# Does cooling make a floating SRAM node lose its charge faster?

**Question**

I am modelling what remains in a low-threshold SRAM cell after power-off. The supply rail is disconnected, so the high node floats, and it discharges through the pull-down transistor, whose gate and source both sit at ground. I treat this as the only leakage path. The node voltage relative to ground is $V$, the thermal voltage is $V_T=k_BT/q$ with $q>0$ the elementary charge, and current leaving the node counts as positive. For the off transistor I use

$$I(V,T)=I_S(T)\,\exp\!\left[\frac{-V_{th}(T)+gV}{nV_T}\right]\left(1-e^{-V/V_T}\right).$$

Here $V_{th}$ is the threshold at zero drain bias, $g$ is the barrier-lowering coefficient and $n$ is the subthreshold slope factor. I abbreviate $I_0=I_S\,e^{-V_{th}/(nV_T)}$.

These are assumed parameters of the model cell:

- node capacitance $C$ = 1 fF, independent of voltage and temperature;
- $I_0$ = 0.5 nA and $V_{th}$ = 0.25 V, both at $T_1$ = 300 K;
- $n$ = 1.3 and $g$ = 0.12, independent of temperature;
- a threshold that rises linearly on cooling, by $\kappa$ = 0.8 mV per kelvin;
- a prefactor $I_S$ proportional to $T^2$.

The node starts at $V_0$ = 0.8 V, and I call the bit readable until the node has fallen to $V_r$ = 0.2 V. How does the readable time change when the cell is at $T_2$ = 240 K instead of 300 K? My formula has $V_T$ in an exponent, and it seems to say that cooling hurts.

---

**Answer**

Cooling helps: in your model the readable time grows from 242 ns to 10.2 µs. The opposite conclusion comes from changing $V_T$ while leaving $I_0$ at its warm value. Here is that calculation, followed by its repair.

## The wrong attempt

**This section contains an error, and its final answer is wrong.**

While $V$ is several $V_T$ above zero, the last bracket of the current law is close to 1, so

$$I=I_0\,e^{gV/(nV_T)}.$$

The node obeys $C\,dV/dt=-I$. The time to fall from $V_0$ to $V_r$ is therefore

$$t_r=C\int_{V_r}^{V_0}\frac{dV}{I}=\frac{C\,nV_T}{g\,I_0}\left[e^{-gV_r/(nV_T)}-e^{-gV_0/(nV_T)}\right].\tag{1}$$

At 300 K the thermal voltage is 25.9 mV, and equation (1) gives $t_r$ = 242 ns.

For the cold cell, the thermal voltage becomes 20.7 mV. The current $I_0$ is a parameter of the transistor, so it keeps its value:

$$I_0(T_2)=I_0(T_1).\tag{2}$$

Equation (1) then gives $t_r$ = 171 ns at 240 K. The readable time has been multiplied by 0.706, so cooling shortens remanence. **(Wrong answer.)**

## The symptom

Look at the current rather than the time. With $I_0$ frozen, the leakage at the starting voltage is $I_0e^{gV_0/(nV_T)}$. It rises from 8.70 nA at 300 K to 17.8 nA at 240 K.

That contradicts the transistor law in the question. Its complete exponent is

$$-\frac{V_{th}-gV}{nV_T}.$$

The numerator $V_{th}-gV$ is the threshold voltage that remains after the drain has lowered it. It is smallest at $V=V_0$, where it equals 0.154 V at 300 K. This is positive, so three changes act in the same direction on cooling:

1. A smaller $V_T$ makes the exponent more negative.
2. A larger $V_{th}$ makes it more negative again.
3. The prefactor $I_S\propto T^2$ falls.

The leakage must therefore fall at every node voltage between $V_r$ and $V_0$. A calculation in which it rises has broken the model it started from.

## The faulty line

The faulty line is equation (2). The abbreviation $I_0$ contains temperature in three places:

$$I_0(T)=I_S(T)\,\exp\!\left[-\frac{V_{th}(T)}{nV_T}\right].$$

Writing the current as $I_0e^{gV/(nV_T)}$ splits one exponential into two factors. The visible factor has a positive exponent and grows on cooling. The hidden factor has a negative exponent of larger magnitude, because $V_{th}>gV$, and it shrinks. Equation (2) updates the first factor and freezes the second.

You can also ask what threshold would make equation (2) true. Setting $I_0(T_2)=I_0(T_1)$ with $I_S\propto T^2$ gives

$$V_{th}^{*}=nV_{T2}\left[\frac{V_{th}(T_1)}{nV_{T1}}+2\ln\frac{T_2}{T_1}\right],$$

where $V_{T1}$ and $V_{T2}$ are the thermal voltages at the two temperatures. This is 0.188 V. The threshold in your model moves the other way, from 0.25 V to 0.298 V.

## The mended derivation

**Step 1: the decay law at one temperature.** At fixed $T$, $I_0$ is a constant, and the node equation is

$$C\frac{dV}{dt}=-I_0\,e^{gV/(nV_T)}.$$

Separate the variables and integrate from $V_0$ at time zero to $V$ at time $t$:

$$\frac{nV_T}{g}\left[e^{-gV/(nV_T)}-e^{-gV_0/(nV_T)}\right]=\frac{I_0t}{C}.$$

Divide by $(nV_T/g)\,e^{-gV_0/(nV_T)}$ to obtain

$$e^{g(V_0-V)/(nV_T)}=1+\frac{t}{t_0},\qquad t_0=\frac{C\,nV_T}{g\,I_0}\,e^{-gV_0/(nV_T)}.$$

Taking the logarithm gives the decay law:

$$V(t)=V_0-\frac{nV_T}{g}\ln\!\left(1+\frac{t}{t_0}\right).\tag{3}$$

The logarithm arises because the leakage depends exponentially on the node voltage.

**Step 2: the price of dropping the bracket.** The factor $1-e^{-V/V_T}$ reduces the current, so omitting it makes the calculated time too short. Over the whole interval the factor is at least $1-e^{-V_r/V_T}$. The time from the full current law therefore lies between $t_r$ and $t_r/(1-e^{-V_r/V_T})$. At 300 K the upper bound exceeds $t_r$ by 0.0437 %. At 240 K the margin is smaller still, because $V_r/V_T$ is larger.

**Step 3: put the temperature back into $I_0$.** Since $I_S\propto T^2$, the value known at $T_1$ fixes the value at $T_2$:

$$I_0(T_2)=I_0(T_1)\left(\frac{T_2}{T_1}\right)^2\exp\!\left[\frac{V_{th}(T_1)}{nV_{T1}}-\frac{V_{th}(T_2)}{nV_{T2}}\right],\tag{4}$$

with $V_{th}(T_2)=V_{th}(T_1)+\kappa(T_1-T_2)$. This replaces equation (2). It gives $I_0$ = 8.36 pA at 240 K, down from 500 pA at 300 K.

**Step 4: evaluate the cold cell.** Equation (1) was sound; it needed the right current. With equation (4) it gives

$$t_r(T_2)=\frac{C\,nV_{T2}}{g\,I_0(T_2)}\left[e^{-gV_r/(nV_{T2})}-e^{-gV_0/(nV_{T2})}\right],$$

which is 10.2 µs. Cooling multiplies the readable time by 42.2.

Step 4 is repeated in the figure for every $T_2$ between 240 K and 300 K, with $V_0$ = 0.8 V, $V_r$ = 0.2 V and the other parameters of the model cell held at the values in the question; the wrong result with $I_0$ frozen is drawn for comparison. The two curves meet at 300 K and separate on cooling: the correct readable time rises steeply, while the wrong one falls slightly.

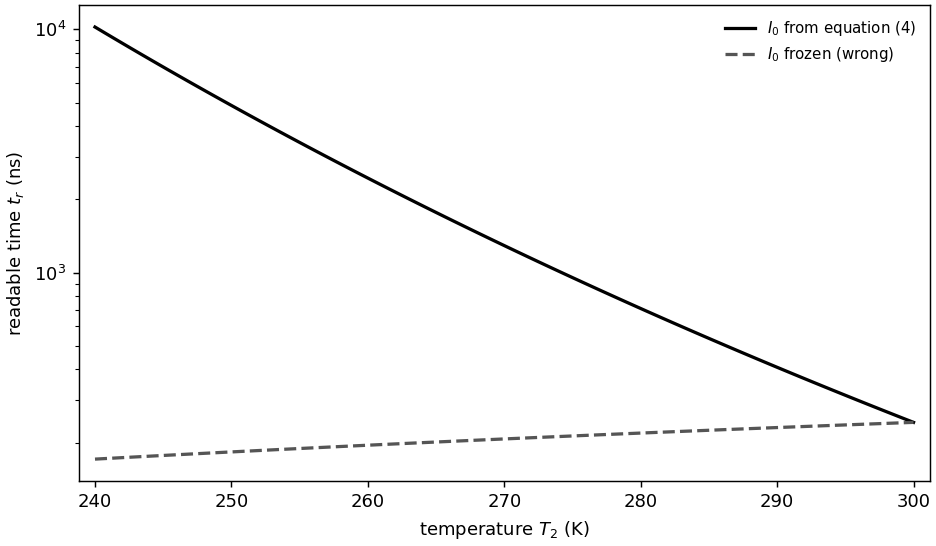

The two parameters of the decay law change as follows:

| Quantity | 300 K | 240 K, correct | 240 K, $I_0$ frozen (wrong) |
|---|---:|---:|---:|
| $nV_T/g$ (V) | 0.280 | 0.224 | 0.224 |
| $t_0$ (ns) | 32.2 | 754 | 12.6 |
| $t_r$ (ns) | 242 | 1.02 × 10⁴ | 171 |

The coefficient of the logarithm is the same in both cold columns. The slip enters through $t_0$, which moves in the wrong direction.

**Step 5: check the direction without numbers.** Insert the definition of $I_0$ into the time integral:

$$t_r(T)=\frac{C}{I_S(T)}\int_{V_r}^{V_0}\exp\!\left[\frac{V_{th}(T)-gV}{nV_T}\right]dV.$$

If $V_{th}>gV_0$, the integrand grows on cooling at every $V$ in the interval, and so does $1/I_S$. The readable time must increase. With $I_0$ frozen, the integrand would instead be $e^{-gV/(nV_T)}$, which shrinks on cooling at every positive $V$. The slip thus reverses the sign of the temperature effect.

This also settles where the lengthening comes from. The $V_T$ written explicitly in equation (1) shortens the time, by the factor 0.706 found in the wrong attempt. The whole lengthening comes from $I_0$, which must first overcome that reduction.

## How large the error is in your low-threshold cell

The wrong and right cold times use the same $C$, $g$, $V_0$, $V_r$ and $V_{T2}$. These cancel in the ratio, leaving

$$\frac{t_{\text{right}}}{t_{\text{wrong}}}=\frac{I_0(T_1)}{I_0(T_2)}.$$

By equation (4), this is a product of three factors:

| Source | Factor | Value |
|---|---|---:|
| Prefactor | $(T_1/T_2)^2$ | 1.56 |
| Smaller $V_T$ at the original threshold | $\exp\!\left[\frac{V_{th}(T_1)}{n}\left(\frac{1}{V_{T2}}-\frac{1}{V_{T1}}\right)\right]$ | 6.42 |
| Rise of the threshold | $\exp\!\left[\frac{\kappa(T_1-T_2)}{nV_{T2}}\right]$ | 5.96 |
| Product | $I_0(T_1)/I_0(T_2)$ | 59.8 |

The wrong attempt therefore underestimates the cold readable time by a factor of 59.8. In terms of voltage, it declares the bit unreadable after 171 ns. Equation (3) with the correct $I_0$ puts the node at 0.754 V at that moment, still well above the limit of 0.2 V.

The low threshold affects the result in two ways. Compare your cell with a model cell whose threshold is higher by an assumed 0.2 V, with $I_S$, $n$, $\kappa$, $g$, $C$, $V_0$ and $V_r$ unchanged:

- At 300 K its $I_0$ is smaller by a factor of 384. This is the sense in which your cell has a large $I_0$, and at that temperature its readable time is shorter by the same factor.
- The second factor in the table is larger by 4.43, so freezing $I_0$ would cause an error of 265 instead of 59.8.

A low threshold thus reduces the error factor, but in your cell the factor is still large enough to turn a gain of 42.2 into an apparent loss. When you change the temperature, recompute $I_0$ from equation (4) before using the decay law.